\section*{Does the solubility switch move if the sites on one cluster are not independent?}

I model an exposed film of tin-oxo clusters as $f$-functional units that condense at random without forming loops. With $p$ the fraction of sites that have condensed, the weight-average aggregation number is $(1+p)/(1-(f-1)p)$. I describe the developer, 2-heptanone, by one number: it dissolves the film as long as this average does not exceed $N=10$. That puts the switch at
\begin{equation}
p_N=\frac{N-1}{1+N(f-1)},
\label{eq:switch}
\end{equation}
below the gel point $1/(f-1)$. But ``at random'' also says that the sites of one cluster react independently. What if some clusters are more reactive than others, so that a cluster with one condensed site is more likely to have a second? Where does that enter, and how far does the switch move?

\subsection*{Answer}

The switch moves to lower conversion. To first order the shift is $-(f-1)\rho\,p_N(1-p_N)$, where $\rho$ is the correlation between two sites of the same cluster. For your $N$, with an assumed functionality $f=4$ and an assumed correlation $\rho=0.05$, it lowers the switch from $p=0.290$ by 0.0309.

\textbf{Where independence enters.} Pick a cluster at random. The expected size of its aggregate is the weight average $X_w$, because an aggregate is picked in proportion to the number of clusters in it. The chosen cluster has $fp$ bonds on average. Let each bond lead to $B$ further clusters on average. The first cluster reached has $f-1$ other sites. Each of them has condensed with probability $s$, given that the site we arrived through has condensed. Without loops, every further bond opens a new branch of the same kind, so
\begin{equation}
B=1+(f-1)sB,\qquad
X_w=1+fpB=1+\frac{fp}{1-(f-1)s},
\label{eq:general}
\end{equation}
provided $(f-1)s<1$. Independence is the step $s=p$. It turns \eqref{eq:general} into your formula.

\textbf{Dropping it.} Give each cluster its own condensation probability $q$, with mean $p$ and variance $\rho\,p(1-p)$. Given $q$, its sites still react independently, and condensed sites are paired without regard to the $q$ of their clusters. Two chosen sites of one cluster have both condensed with probability $\langle q^2\rangle=p^2+\rho\,p(1-p)$. Dividing by $p$ gives
\begin{equation}
s=p+\rho(1-p).
\label{eq:s}
\end{equation}
The mean number of bonds per cluster is unchanged. What grows is the branching: a bond is more likely to lead to a reactive cluster, which has more bonds to pass on.

Keep $\rho$ fixed as $p$ changes, with $0\le\rho<1/(f-1)$. Inserting \eqref{eq:s} in \eqref{eq:general} and setting $X_w=N$ gives
\begin{equation}
fp=(N-1)\bigl[1-(f-1)\rho-(f-1)(1-\rho)p\bigr],
\end{equation}
and hence the new switch
\begin{equation}
p_N(\rho)=\frac{(N-1)\,[1-(f-1)\rho]}{f+(N-1)(f-1)(1-\rho)}.
\label{eq:new}
\end{equation}
At $\rho=0$ this is \eqref{eq:switch}. Subtracting the two, with $p_N$ still denoting the value at $\rho=0$,
\begin{equation}
p_N(\rho)-p_N=-\frac{(f-1)\rho\,p_N(1-p_N)}{1-(f-1)\rho\,p_N}.
\label{eq:shift}
\end{equation}
The numerator is the first correction; the denominator collects all higher orders in $\rho$.

\textbf{Size in your setting.} These are results of the model with the assumed $f$ and $\rho$:

\begin{center}
\begin{tabular}{ll}
Switch, independent sites & $p=0.290$ \\
First-order downward shift & $0.0309$ \\
Full downward shift, from \eqref{eq:shift} & $0.0323$ \\
Switch, correlated sites & $p=0.258$ \\
Gel point, correlated sites & $p=0.298$
\end{tabular}
\end{center}

The first-order shift is 10.6\% of the original switch conversion. The spread behind it is a standard deviation of 0.098 in $q$ at the new switch.

The gel point in the last row follows from $(f-1)s=1$:
\begin{equation}
p_{\mathrm{gel}}(\rho)=\frac{1-(f-1)\rho}{(f-1)(1-\rho)}.
\end{equation}
Comparing denominators with \eqref{eq:new} shows that the switch still comes before gelation, since $f>0$.

\textbf{Why the aggregates notice more than the conversion does.} Suppose you stop at the old switch, $p=0.290$. With independent sites the denominator $1-(f-1)p$ is 0.129 there. Correlation subtracts $(f-1)\rho(1-p)=0.106$ from it, and the average aggregate grows from 10 to 52.4 clusters. The old switch itself reaches the gel point when
\begin{equation}
\rho=\frac{f}{(f-1)\,[N(f-2)+2]},
\end{equation}
which is 0.0606 here. So use \eqref{eq:new} to place the switch: at that correlation, a film stopped at the conversion from \eqref{eq:switch} is at its gel point, not at an average size of 10.

$\rho$ is varied in the plot at fixed $f=4$ and $N=10$, which shows the switch from \eqref{eq:new}, its first-order approximation and the gel point. The switch and the gel point both fall as $\rho$ grows, with the switch always the lower of the two, and the first-order line stays slightly above the full result. The gel point meets the old switch, the horizontal line, at $\rho=0.0606$.

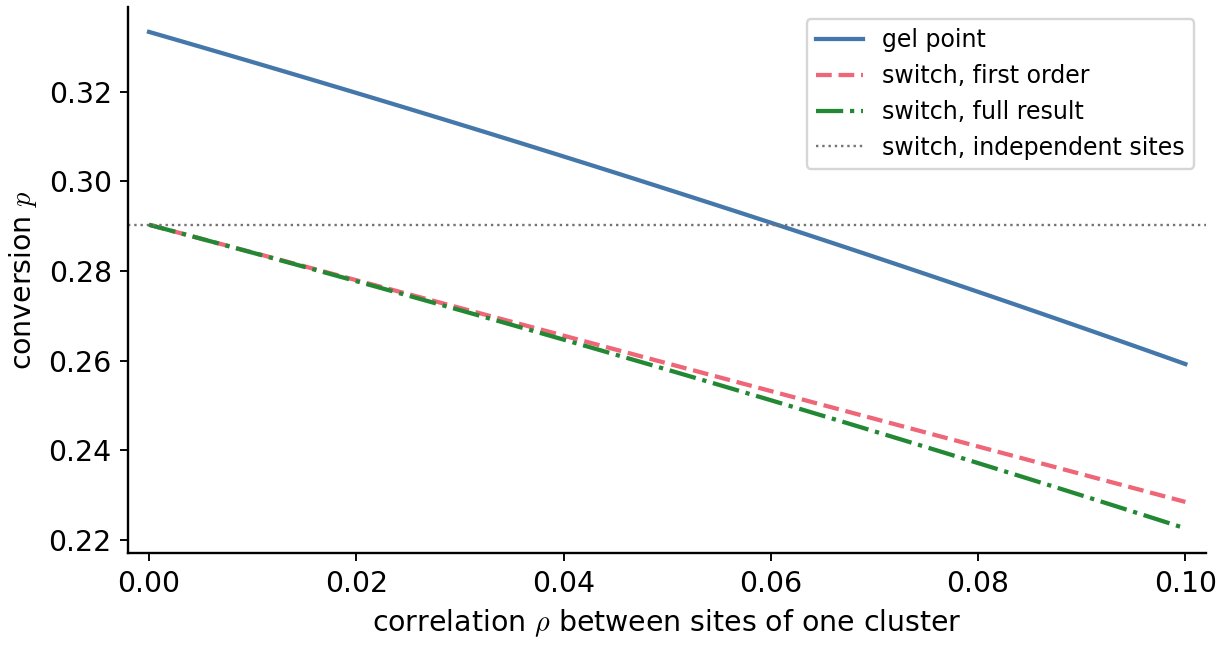

